Spectral gap and entropy decay: a factor-2 error

Setup
N = 8 trapped colloids, one coordinate xᵢ each, equal diffusion coefficient D, independent thermal noises, free chain ends.
U = U₀ + W, U₀ = Σ k xᵢ²/2 + Σ c(xᵢ₊₁ − xᵢ)²/2, c ≥ 0, W smooth and bounded.
β = 1/(k_B T), osc W = sup W − inf W, μ ∝ e^(−βU), μ₀ ∝ e^(−βU₀).
λ₁ is the spectral gap of −L, where L = D(Δ − β∇U·∇).
With g = ρ/μ: H = ∫ g ln g dμ, J = ∫ |∇g|²/g dμ. Densities are smooth and decay fast enough for the integrations by parts; H, J → 0 as t → ∞.
Put κ = βk and r = Dκ e^(−β osc W).

WRONG ATTEMPT
1. H(t) ≤ H(0) e^(−2rt).
2. Near equilibrium, g = 1 + εf with f the slowest mode.
3. The mode decays as e^(−λ₁t), so H decays as e^(−λ₁t).
4. Hence λ₁ ≥ 2r. (Wrong.)

Symptom
For non-constant f of finite variance, Rayleigh gives λ₁ ≤ D⟨|∇f|²⟩/Var f. Take W = 0 and S = Σxᵢ: |∇S|² = N, Var S = N/κ, so λ₁ ≤ Dκ. The attempt claims λ₁ ≥ 2Dκ.

Faulty line
Line 3. H ≈ ε² Var f/2 is quadratic in the amplitude, so it decays as e^(−2λ₁t). Line 1 then gives λ₁ ≥ r.

Mended derivation
Convexity: v·U₀″v = k|v|² + cΣ(vᵢ₊₁ − vᵢ)² ≥ k|v|², so βU₀″ ≥ κ.

Bakry-Emery, W = 0:
dH/dt = −DJ
dJ/dt = −2D ∫ g(‖∇∇ln g‖² + ∇ln g·βU₀″∇ln g) dμ₀ ≤ −2DκJ = 2κ dH/dt.
Integrating from 0 to ∞: J ≥ 2κH.

Holley-Stroock: let w = dμ/dμ₀, so sup w/inf w = e^(β osc W). For unnormalised g > 0, set H = min over a > 0 of ∫ [g ln(g/a) − g + a] dμ. Both this integrand and that of J are non-negative, so H_μ ≤ sup w · H_μ₀ and J_μ ≥ inf w · J_μ₀. Therefore
J ≥ 2κ e^(−β osc W) H, dH/dt ≤ −2rH.

Gap: insert g = 1 + εf with f bounded and of zero mean. At order ε², D∫|∇f|²dμ ≥ r Var f; by density, λ₁ ≥ r.

Upper bound: sup w ≥ 1, so inf w ≥ e^(−β osc W) and Var_μ S ≥ e^(−β osc W) N/κ. Together:
Dκ e^(−β osc W) ≤ λ₁ ≤ Dκ e^(β osc W).

Rates
Slowest-mode mean: λ₁.
Squared L² norm of g − 1: at least 2λ₁.
Entropy: at least 2r.
For W = 0, an equilibrium distribution shifted uniformly by a has H = Nκa²/2 with a ∝ e^(−Dκt). Its entropy rate is 2Dκ, so the bound is sharp.

Size of the error
T = 300 K; assumed k = 10⁻⁶ N/m, c = 2 × 10⁻⁶ N/m, D = 4 × 10⁻¹³ m²/s, β osc W = 0.2.

Bounds on λ₁ (1/s):
correct lower: 79.1
correct upper: 118
wrong lower: 158

The wrong lower bound is twice the correct one and exceeds the upper bound.

The wrong lower bound is compared with the correct lower and upper bounds on λ₁ as β osc W varies, at fixed T = 300 K, k = 10⁻⁶ N/m and D = 4 × 10⁻¹³ m²/s. It lies above the upper bound only for β osc W < ½ ln 2 ≈ 0.347; for stronger perturbations this comparison no longer exposes the error.

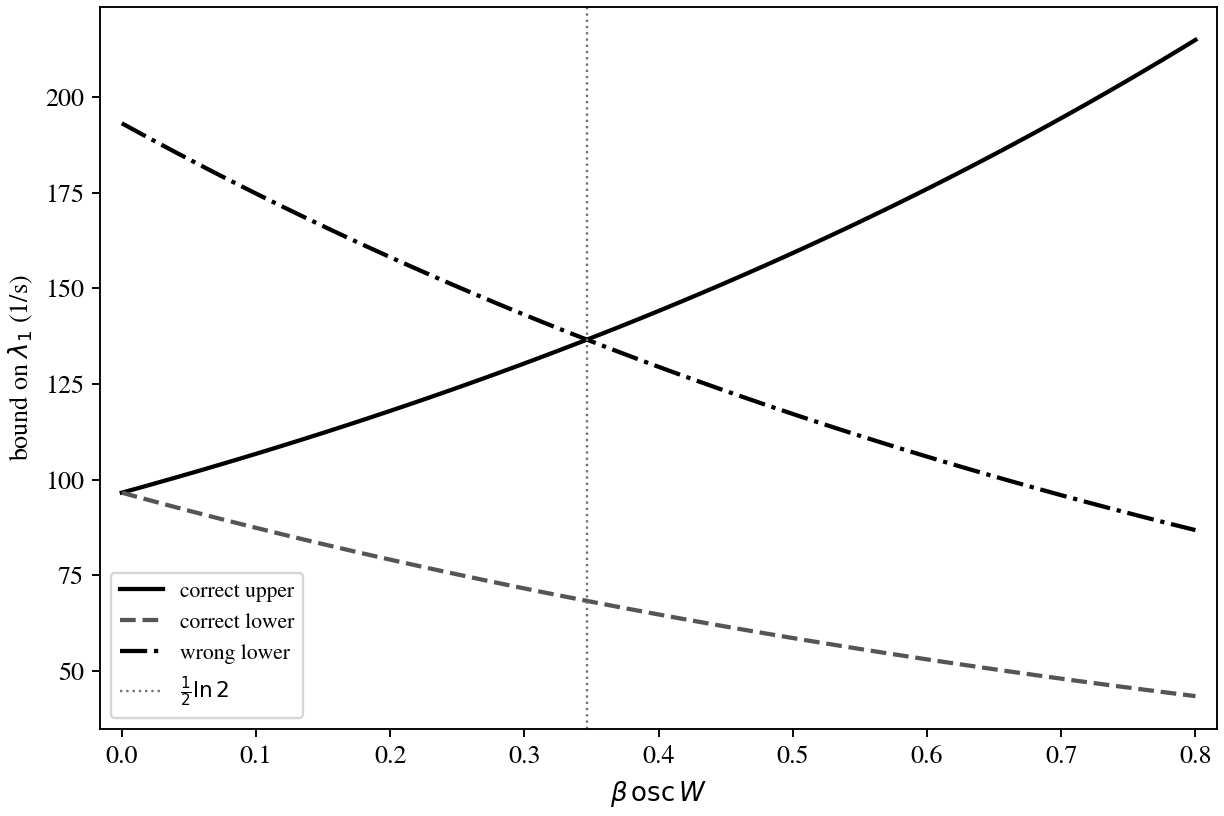

For W = 0 the coupling forces cancel in S, so d⟨S⟩/dt = −Dκ⟨S⟩. After 0.01 s the remaining fraction of ⟨S⟩ is 0.381; the slip gives 0.145, too small by a factor 2.63.